You can get a decision out of it, provided you have two measurements on the same sample: a count of unreacted Si–OH groups per silicon, and the T₂ and T₃ peak areas from ²⁹Si NMR. Each silicon in methylsilsesquioxane has three arms that can link up, and $T_n$ is the fraction of silicons with $n$ links. Both measurements lead to the same quantity, the condensed fraction of arms $p$, but the NMR ratio gets there only by assuming that all arms react independently. So compare the two answers.

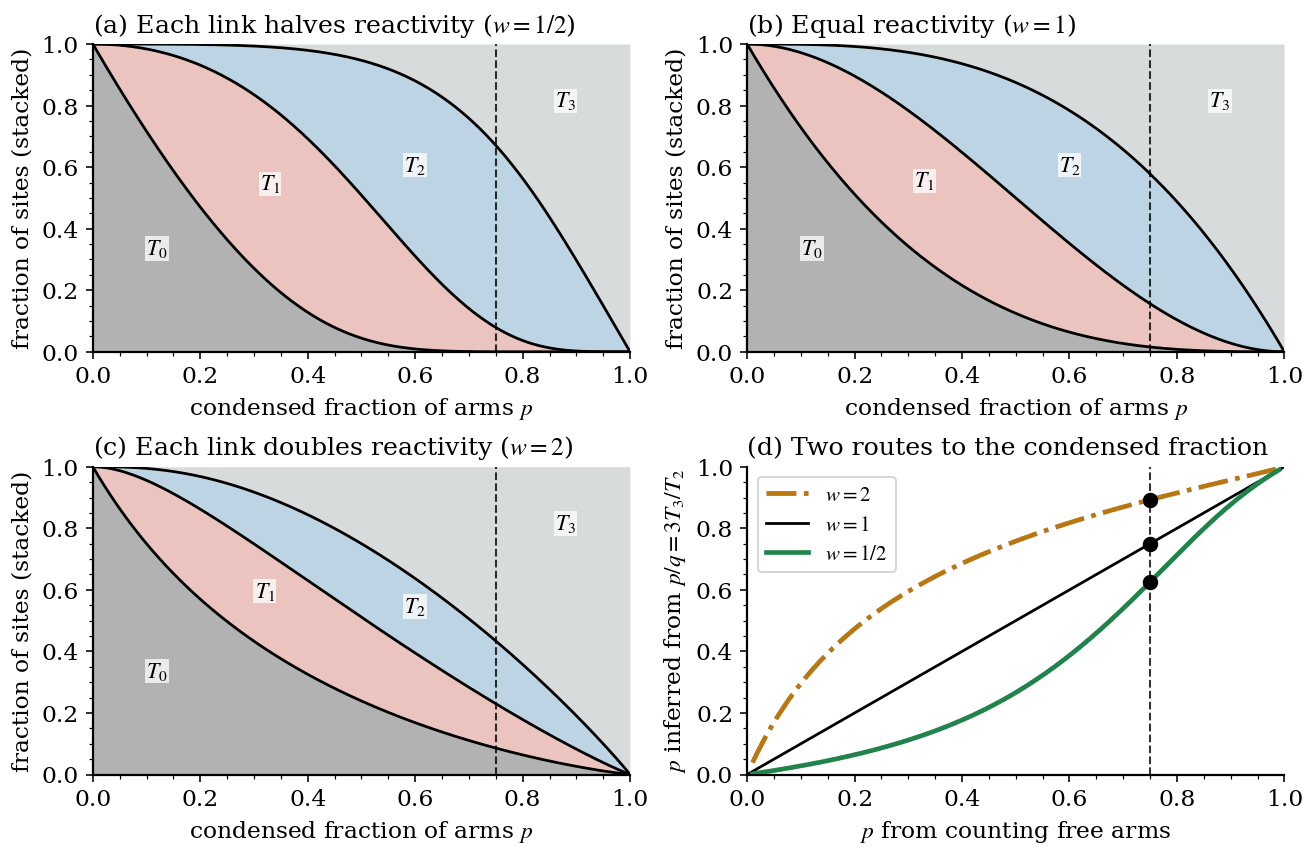

**Route 1: count.** Say you find 3 free Si–OH groups per 4 silicons, with hydrolysis complete (if it isn't, count leftover alkoxy groups as free arms too). That is 3 free arms out of 12, so $p = 9/12 = 0.75$, whatever the mechanism. This is the dashed line in every panel.

**Route 2: use the ratio.** For independent arms, $p/(1-p) = 3T_3/T_2$. Let panel (a) play the part of your NMR data. On the dashed line, the blue band runs from about 0.08 to 0.67, so $T_2 \approx 0.59$ and $T_3 \approx 0.33$. Then

$$\frac{3T_3}{T_2} \approx \frac{0.99}{0.59} \approx 1.68, \qquad p \approx \frac{1.68}{2.68} \approx 0.63.$$

Find that height on the dashed line in panel (d): there is a dot waiting for it. Now repeat the sum with the bands in (c) and see which dot you hit.

**The decision.** Plot your own pair in (d), with the count across and the ratio result up. The count gives the chance that any arm is linked; the ratio gives that chance for an arm whose two neighbours on the same silicon are linked. See which side of the thin black diagonal you fall on.

- **Below:** third arms are linked less often than average. Uneven curing of independent arms can't do that, so look for something that holds back the last arm: links that slow it down, as in (a), or strain or crowding that blocks it.
- **Above:** third arms are linked more often than average. Links that speed up further links would do that, but so would uneven curing, because silicons with two linked arms are then found mostly in the well-cured parts. One point can't separate these two causes.

Don't read a precise $w$ (the factor by which each link changes the reactivity of the remaining arms) off your point. The curves come from rate equations for a large, well-mixed system, and their $w$ values are illustrative.

**Choose your sample before you book the NMR.** Suppose each route is good to ±0.03. Follow the green curve to $p = 0.9$ and compare its distance from the diagonal with the distance at the dashed line. Halving the reactivity with every link would be lost in the error for the well-cured film, yet clear in the one at 0.75. If you want to catch such an effect, stop the cure early and measure that piece.